# Space-charge limit of a drift tube: 80 keV Sb⁺

## Problem

Sb⁺ ions (charge $q=e$, mass $m$ = 120.9 amu) leave an acceleration column with kinetic energy $T$ = 80 keV. They drift through a grounded exit tube of radius $a$ = 20 mm and length $L$ = 500 mm. The entrance radius and convergence of the beam can be chosen freely.

1. Find the largest unneutralised current that passes without loss to the wall.
2. Find the waist radius and entrance slope at that current.
3. Find the neutralisation needed to pass 20 mA.

Use these premises:

- The beam is steady, round and cold (zero emittance). It enters with uniform density and with ion slopes proportional to distance from the axis.
- Motion is nonrelativistic and paraxial, at constant axial speed $v$.
- The sole force comes from the electric self-field, taken as that of a long cylinder with the local beam radius $r(z)$.
- Electrons cancel a fixed fraction $f$ of the ion charge density, with $0\le f<1$.

## Solution

**Envelope equation.** A current $I$ carries net line charge $\lambda=I(1-f)/v$. By Gauss's law the field at radius $s\le r$ is $E=\lambda s/(2\pi\varepsilon_0r^2)$. It is linear in $s$, so the beam stays uniform. For an edge ion, $mv^2r''=qE$, with primes denoting $d/dz$, gives

$$r''=\frac{K}{r},\qquad K=\frac{qI(1-f)}{2\pi\varepsilon_0mv^3},$$

where $K$ is the dimensionless generalised perveance.

Multiply by $r'$ and integrate from the waist, where $r=w$ and $r'=0$:

$$r'^2=K\ln(r^2/w^2).$$

Substituting $r=we^{t^2}$ gives the distance from the waist at which the beam reaches radius $a$:

$$z_a=\int_w^a\frac{dr}{\sqrt{K\ln(r^2/w^2)}}=a\sqrt{\frac{2}{K}}\,D(u).$$

Here $u=\sqrt{\ln(a/w)}$, and $D(u)=e^{-u^2}\int_0^u e^{t^2}dt$ is Dawson's integral.

**Optimum.** The envelope is symmetric about its waist, so it stays within radius $a$ over a length $2z_a$. Transmission requires $L\le2z_a$, or

$$K\le8D(u)^2\,(a/L)^2.$$

At equality the waist lies midway and the beam fills both ends of the tube.

Differentiation gives $dD/du=1-2uD$. Wherever this vanishes, $d^2D/du^2=-2D<0$, so there is at most one stationary point, a maximum. Solving $2uD=1$ numerically gives $u_*$ = 0.9241. With $D(u_*)=1/(2u_*)$,

$$K_{\max}=\frac{2}{u_*^2}\left(\frac aL\right)^2,\qquad \frac aw=e^{u_*^2}.$$

The coefficient is $2/u_*^2$ = **2.34**, and the entrance-to-waist radius ratio is $a/w$ = **2.35**.

**1. Largest current.** Define $V=T/q$ = 80 kV. Since $mv^2=2qV$,

$$I_{\max}=\frac{4\pi\varepsilon_0Vv\,K_{\max}}{1-f}.$$

The data give

- $v=\sqrt{2qV/m}$ = 3.57 × 10⁵ m/s, with $qV=T$ = 1.28 × 10⁻¹⁴ J and $m$ = 2.01 × 10⁻²⁵ kg,
- $K_{\max}$ = 2.34 × (20 mm / 500 mm)² = 0.00375.

For $f=0$ the limit is

$I_0$ = (1.11 × 10⁻¹⁰ C V⁻¹ m⁻¹)(80000 V)(3.57 × 10⁵ m/s)(0.00375) = **11.9 mA**.

**2. Waist and slope.** The waist radius is $w$ = 20 mm / 2.35 = **8.51 mm**. The entrance slope is

$$r'=-\sqrt{K_{\max}\ln(a^2/w^2)}=-\frac{2a}{L},$$

of magnitude **0.0800**. The edge ions must therefore enter aimed at the axial point halfway along the tube.

**3. Neutralisation.** The geometry fixes $K_{\max}$, so $I(1-f)\le I_0$. Passing 20 mA requires

$f\ge1-I_0/I$ = 1 − (11.9 mA)/(20 mA) = **0.40**.

At this smallest $f$ the perveance again equals $K_{\max}$, so the waist and entrance slope are those found above.

The transmissible current peaks at the same waist radius, $w$ = 8.51 mm, with or without neutralisation, because $f$ only rescales it by $1/(1-f)$. The curves show the current allowed by $K=8D(u)^2(a/L)^2$ against $w$ for 80 keV ions in the tube with $a$ = 20 mm and $L$ = 500 mm. The unneutralised beam reaches at most 11.9 mA, while the curve for $f$ = 0.40 just touches the required 20 mA.

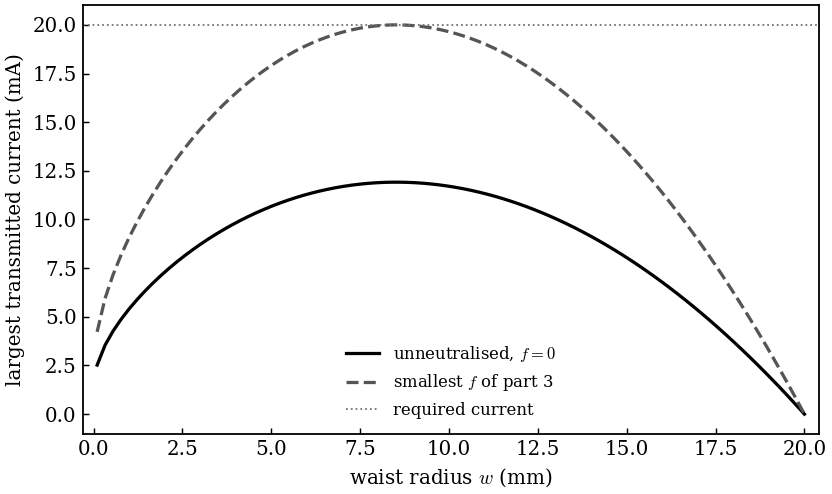

